# Carbon acceptor in GaN under ultraviolet light: occupation and demarcation levels

## Model

The acceptor has two charge states: neutral (empty) and singly negative (filled). Let $f$ be the filled fraction, $n$ and $p$ the free carrier densities, $c_n$ and $c_p$ the capture coefficients, and $e_n$ and $e_p$ the emission rates of electrons and holes. In steady state, filling balances emptying:

$$(1-f)(c_n n+e_p)=f(c_p p+e_n),\qquad f=\frac{c_n n+e_p}{c_n n+e_n+c_p p+e_p}.$$

Each emission rate is a thermal part plus an optical part, $e_{n,p}=e^{\rm th}_{n,p}+\sigma_{n,p}\Phi$, with photon flux $\Phi$ and optical cross-sections $\sigma_{n,p}$.

Let $E$ be the Fermi level at which $f=1/2$ in equilibrium; it thus includes degeneracy factors. For non-degenerate carriers, detailed balance gives

$$e_n^{\rm th}=c_nN_c\,e^{-(E_c-E)/kT},\qquad e_p^{\rm th}=c_pN_v\,e^{-(E-E_v)/kT}.$$

We assume that these expressions hold under illumination too, with $T$ the lattice temperature.

## Demarcation levels

Write $n=N_ce^{-(E_c-F_n)/kT}$ and $p=N_ve^{-(F_p-E_v)/kT}$. The level energy at which $e_n^{\rm th}=c_pp$ is $D_n$, and the one at which $e_p^{\rm th}=c_nn$ is $D_p$:

$$D_n=F_n+kT\ln\frac{c_pp}{c_nn},\qquad D_p=F_p+kT\ln\frac{c_pp}{c_nn}.$$

The logarithm cancels in the difference, so $D_n-D_p=F_n-F_p$ whatever the capture coefficients. For $D_p<E<D_n$, both thermal emission rates are below the competing capture rates.

## Problem

These readings were made up for this exercise and rounded as data are. The layer is at 500 K, with a standard error of 2 K. An ultraviolet pump creates the carriers. In reading 3, a second beam of photon energy 1.5 eV and flux 10²¹ $\mathrm{cm^{-2}\,s^{-1}}$ is added.

| Reading | $n$ ($\mathrm{cm^{-3}}$) | $p$ ($\mathrm{cm^{-3}}$) | $f$ |
|---|---|---|---|
| 1 | 2.0 × 10¹³ | 10¹¹ | 0.51 |
| 2 | 2.0 × 10¹⁴ | 6.0 × 10¹¹ | 0.32 |
| 3 | 10¹⁴ | 3.0 × 10¹¹ | 0.49 |

The standard error of $f$ is $s_f=$ 0.005; the relative standard error of each $n$ and $p$ is $g=$ 0.02. All errors are independent, and the flux is taken as error-free.

The model assumes $N_c=$ 5 × 10¹⁸ $\mathrm{cm^{-3}}$, $N_v=$ 10²⁰ $\mathrm{cm^{-3}}$, and a gap equal to the compiled 300 K value, 3.44 eV (Wing 2021). It also assumes that the pump acts on the acceptor through $n$ and $p$ alone, and that the second beam has $\sigma_n=0$. Other centres share in the charge balance, so neutrality supplies no further equation.

Find $c_p/c_n$, $\varepsilon=E-E_v$ and $\sigma_p/c_p$, with their errors.

## Solution

Drop $e_n$ for now. The balance divided by $c_p(1-f)$ becomes a straight line in $n$, shifted by the second beam:

$$y\equiv\frac{pf}{1-f}=mn+b+q,$$

$$m=\frac{c_n}{c_p},\qquad b=N_ve^{-\varepsilon/kT},\qquad q=\frac{\sigma_p\Phi}{c_p}.$$

Readings 1 and 2 have $q=0$. With $\Delta=n_2-n_1$,

$$m=\frac{y_2-y_1}{\Delta},\qquad b=\frac{n_2y_1-n_1y_2}{\Delta},\qquad q=y_3-mn_3-b.$$

Hence $b=$ 8.43 × 10¹⁰ $\mathrm{cm^{-3}}$ and $q=$ 1.05 × 10¹¹ $\mathrm{cm^{-3}}$. The level follows from $\varepsilon=kT\ln(N_v/b)$.

The extraction of $m$, $b$ and $q$ from the balance is shown as $y$ against $n$ at 500 K, for the pump alone and with the second beam at a flux of 10²¹ $\mathrm{cm^{-2}\,s^{-1}}$. Readings 1 and 2 fix the slope $m$ and intercept $b$ of the lower line. Reading 3 lies above that line by $q$, which places the parallel upper line.

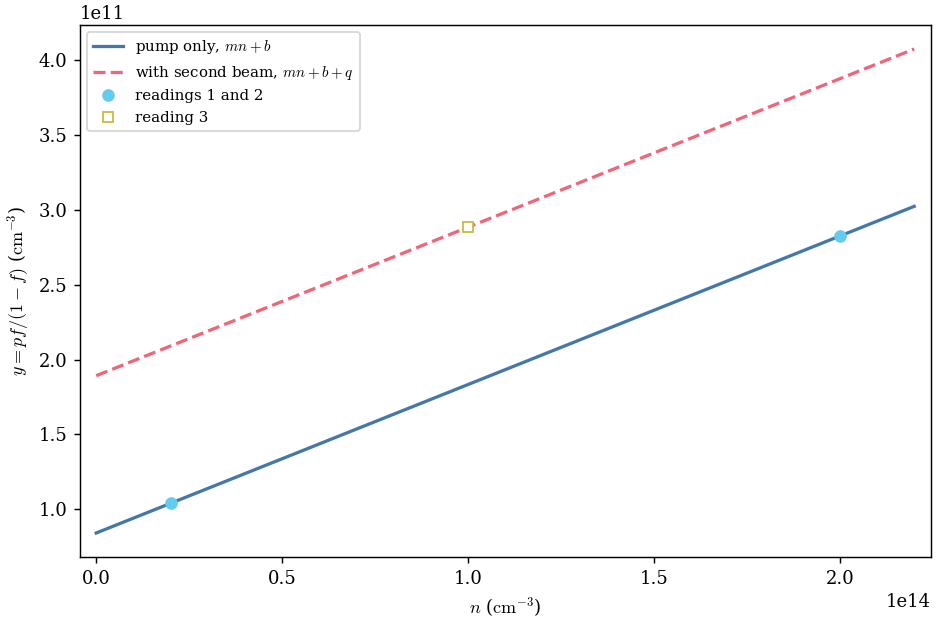

## Errors

To first order, $\delta y/y=\delta f/[f(1-f)]+\delta p/p$. Differentiating the line gives $n_i\,\delta m+\delta b=\delta y_i-m\,\delta n_i$ for $i=1,2$. The right-hand side, defined likewise for reading 3, has variance

$$s_i^2=y_i^2\left[\frac{s_f^2}{f_i^2(1-f_i)^2}+g^2\right]+(mn_ig)^2.$$

Solving for $\delta m$ and $\delta b$, then inserting them in $\delta q$, gives

$$s_m^2=\frac{s_1^2+s_2^2}{\Delta^2},\qquad s_b^2=\frac{n_2^2s_1^2+n_1^2s_2^2}{\Delta^2},$$

$$s_q^2=s_3^2+\frac{(n_2-n_3)^2s_1^2+(n_3-n_1)^2s_2^2}{\Delta^2}.$$

At fixed $N_v$, the level has

$$s_\varepsilon^2=(kT\,s_b/b)^2+(\varepsilon\,s_T/T)^2.$$

| Parameter | Value | Standard error |
|---|---|---|
| $c_p/c_n$ | 1010 | 56 |
| $\varepsilon$ (eV) | 0.900 | 0.004 |
| $\sigma_p/c_p$ ($\mathrm{s\,cm^{-1}}$) | 1.05 × 10⁻¹⁰ | 9.5 × 10⁻¹² |

Multiplying all rates by one factor leaves $f$ unchanged, so these readings fix ratios of rates and not $c_p$ itself.

## Checks and interpretation

Retaining $e_n^{\rm th}$ would multiply $y$ by $1+e_n^{\rm th}/(c_pp)$. In reading 1, where $p$ is smallest, the added ratio is 1.2 × 10⁻²¹, so dropping it is consistent. The second beam's photon energy exceeds $\varepsilon$ but is below $E_c-E=$ 2.54 eV. It can therefore supply the energy to lift a valence electron to the level, but not a trapped electron to the conduction band.

| Reading | $D_p-E_v$ (eV) | $D_n-E_v$ (eV) |
|---|---|---|
| 1 | 0.963 | 2.974 |
| 2 | 0.863 | 3.051 |
| 3 | 0.893 | 3.022 |

In reading 1, $E$ lies below $D_p$: a neutral acceptor emits a hole thermally faster than it captures an electron. In reading 2, the larger $n$ has moved $D_p$ below $E$, and electron capture is faster.

In reading 3, $E$ also lies between the demarcation levels, yet $b+q>mn_3$: thermal and optical hole emission together outpace electron capture. Since $D_p$ is defined by thermal emission, the optical rate has to be compared separately.